**Why the average over the area.** Take two coaxial discs of radius $R$ with centre-to-centre spacing $z$. The reference is rigid and uniformly magnetised along $+\hat z$, with moment per area $Mt$. A free disc that stays uniform has energy $-\mu_0 m_z(H_a+\bar H)$ in an applied axial field $H_a$, where $m_z$ is its axial moment and $\bar H$ is the reference field averaged over the free disc. If its remaining energy is even in $m_z$, its loop is centred at $H_a=-\bar H$. A positive $\bar H$ favours parallel alignment.

**What dimensions fix.** For thin sheets the inputs are $Mt$ (in A), $R$ and $z$. Magnetostatics is linear in $Mt$, so

$$\bar H=\frac{Mt}{\pi R}\,G(\zeta),\qquad \zeta=\frac zR .$$

All regimes of the sheet model are regimes of the single function $G$.

**From sheet to integral.** A uniform sheet of axial moment is equivalent, outside itself, to a rim current $I=Mt$. By Stokes' theorem the flux through the free disc is the line integral of the vector potential around its rim. Dividing by $\mu_0\pi R^2$ gives

$$G(\zeta)=\int_0^{\pi}\frac{\cos\varphi\,d\varphi}{\sqrt{\zeta^2+4\sin^2(\varphi/2)}}
=2\int_0^{\pi/2}\frac{1-2\sin^2\theta}{\sqrt{\zeta^2+4\sin^2\theta}}\,d\theta .$$

**Where the 8 and the 2 come from.** Let $\zeta\to0$. The $\sin^2\theta$ term in the numerator gives $-2\int_0^{\pi/2}\sin\theta\,d\theta=-2$. In the other term write $1=\cos\theta+(1-\cos\theta)$:

- the first part is $\operatorname{arsinh}(2/\zeta)\to\ln(4/\zeta)$;
- the second tends to $\int_0^{\pi/2}\tan(\theta/2)\,d\theta=\ln2$.

Hence

$$\boxed{\;\bar H\simeq\frac{Mt}{\pi R}\left[\ln\frac{8R}{z}-2\right],\qquad z\ll R\;}$$

**Why the centre field is no substitute.** On the axis the rim current gives $H=MtR^2/[2(R^2+z^2)^{3/2}]$, which tends to the finite value $Mt/(2R)$ as $z\to0$. The logarithm comes from the rim: at distance $s$ inside it, with $z\ll s\ll R$, the leading field is $Mt/(2\pi s)$, and the area element $2\pi R\,ds$ turns this into $\int ds/s$.

**The next term at small spacing.** With $k^2=4/(4+\zeta^2)$ and complete elliptic integrals $K,E$ of modulus $k$,

$$G=\left(\frac2k-k\right)K-\frac2kE .$$

Put $\Lambda=\ln(8/\zeta)$. The standard expansions near $k=1$ become

$$K\simeq\Lambda+\frac{\zeta^2}{16}(\Lambda+1),\qquad E\simeq1+\frac{\zeta^2}{8}\left(\Lambda-\frac12\right),$$

while $2/k-k\simeq1+3\zeta^2/8$ and $2/k\simeq2+\zeta^2/4$. Collecting terms,

$$G\simeq\Lambda-2+\frac{\zeta^2}{16}(3\Lambda-1).$$

**The opposite limit.** Expanding the inverse distance in Bessel functions and using Neumann's addition theorem gives

$$G=\pi\int_0^\infty J_1(q)^2e^{-q\zeta}\,dq .$$

So $G$ is positive and falls steadily with $\zeta$. Inserting $J_1^2\simeq q^2/4-q^4/16$ yields

$$G\simeq\frac{\pi}{2\zeta^3}\left(1-\frac{3}{\zeta^2}\right),\qquad \bar H\simeq\frac{MtR^2}{2z^3}\quad(z\gg R),$$

the axial field of a point dipole $\pi R^2Mt$.

| $\zeta$ | $\Lambda-2$ | with $\zeta^2$ term | $G$ | $\pi/(2\zeta^3)$ |
|---|---|---|---|---|
| 1/10 | 2.38 | 2.39 | 2.39 | 1570 |
| 1/2 | 0.773 | 0.887 | 0.885 | 12.6 |
| 1 | 0.0794 | 0.407 | 0.393 | 1.57 |
| 2 | −0.614 | 0.176 | 0.113 | 0.196 |
| 5 | −1.53 | −0.889 | 0.0112 | 0.0126 |

**The two asymptotes never cross.** Their difference $\pi/(2\zeta^3)-\ln(8/\zeta)+2$ has its minimum at $\zeta^3=3\pi/2$, where it equals 0.771. An intersection therefore cannot define the crossover; an error criterion can. The logarithmic form is one tenth below $G$ at $\zeta=$ 0.453, and the dipole form is one tenth above it at $\zeta=$ 5.47. Between these lies the crossover region. The logarithmic form changes sign at $\zeta=8/e^2$, but $G$ does not.

**Changing the radius at fixed spacing.** The local exponent is

$$\frac{d\ln\bar H}{d\ln R}=-1-\frac{\zeta G'(\zeta)}{G(\zeta)} .$$

It tends to $2$ for $R\ll z$ and equals $-1+1/(\Lambda-2)$ at leading order for $R\gg z$. The field therefore has a maximum in between. Numerical maximisation of $\zeta G$ over $1/10<\zeta<3$ puts it at $\zeta=$ 0.561, or $R=$ 1.78 $z$, with $\bar H=$ 0.445 $Mt/(\pi z)$.

**Changing the thickness.** The sheet formula diverges as $z\to0$, but layers of finite thickness cannot bring their midplanes together. Let both layers have thickness $t\ll R$ and be separated by a gap $d\ll R$, so that $z=d+t$. Averaging over both thicknesses replaces $\ln z$ by its mean over a triangular distribution of spacings on $[z-t,z+t]$, whose variance is $t^2/6$. The bracket $B=\pi R\bar H/(Mt)$ then has these limits:

- For $t\ll d$: $B\simeq\ln(8R/d)-2-t/d$. At fixed $M$ the field grows as $t$ at leading order.
- For $t\gg d$: $B\simeq\ln(2R/t)-\frac12-2\ln2\,(d/t)$. The field stays finite at contact and follows $t$ times a falling logarithm.

The leading brackets are equal at $t=e^{3/2}d/4=$ 1.12 $d$. Expansion about the midplane spacing in powers of $t/z$ adds $t^2/(12z^2)$ to $\ln(8R/z)-2$ at leading order.

**Numbers for a 150 nm junction.** Model the FePt reference as an assumed 4 two-atom cells thick, with the $c$ axis along the film normal and an assumed moment of 3 $\mu_B$ per cell. The compiled lattice constants (S. Sawada 2023) are $a=$ 2.7268 Å for the two-atom cell and $c=$ 3.7261 Å. For $n$ cells of moment $\mu_c$,

$$t=nc,\qquad Mt=\frac{n\mu_c}{a^2},$$

so $c$ drops out of the moment per area. The results are $t=$ 1.49 nm and $Mt=$ 0.00150 A. Let the free layer have the same thickness, across an assumed gap of 1.5 nm. Then:

| Quantity | Model value |
|---|---|
| midplane spacing $z$ | 2.99 nm |
| $\zeta=z/R$ | 0.0399 |
| $\ln(8R/z)-2$ | 3.30 |
| thickness correction to the bracket | 0.0207 |
| spacing correction to the bracket | 0.00148 |
| $\bar H$ from the boxed formula | 2.10 × 10⁴ A/m |
| $\mu_0\bar H$ from the boxed formula | 0.0264 T |
| $\mu_0\bar H$ with both corrections | 0.0265 T |

The thickness correction is the larger of the two here. The ratio $t/d=$ 0.994 lies below the thickness crossover, and $\zeta$ lies below the one-tenth limit of the logarithmic form.

**What shrinking this junction does.** At fixed layers the local exponent in $R$ is −0.697, so a slightly smaller disc has a larger offset field, but the rise is slower than $1/R$. In the sheet model the maximum lies at a diameter of 10.7 nm, where $\mu_0\bar H=$ 0.0890 T. For $R\ll z$ the sheet model follows the dipole law $R^2$.

How far does the offset field rise as the disc shrinks, and how long does the boxed formula follow it? The plot shows $\mu_0\bar H$ against the diameter $2R$ for the full sheet model and for the boxed formula, with $Mt=$ 0.00150 A and $z=$ 2.99 nm held fixed. The two curves merge for wide discs; towards small diameters the full result passes through its maximum and stays positive, while the boxed formula falls below it and changes sign.

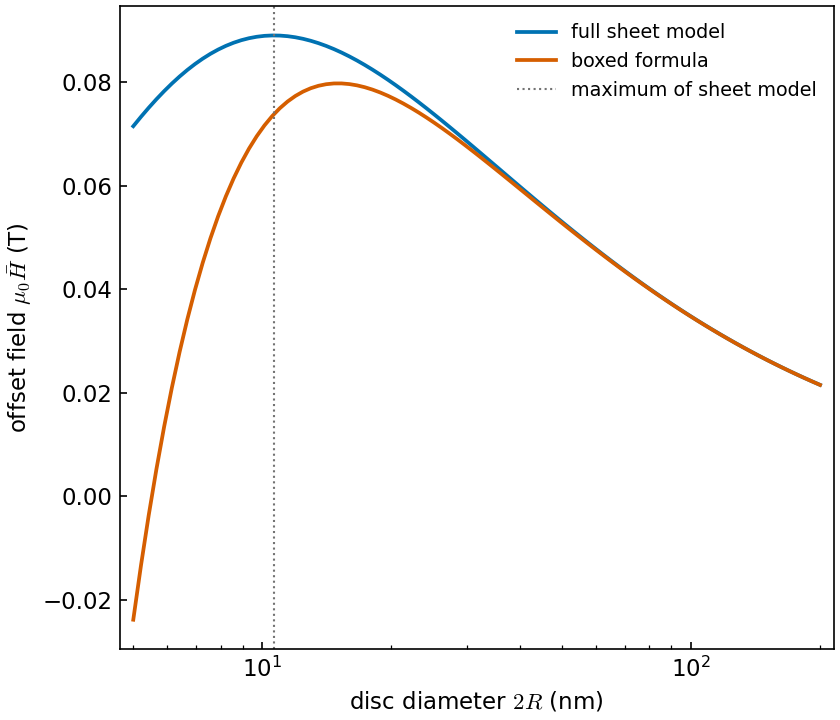

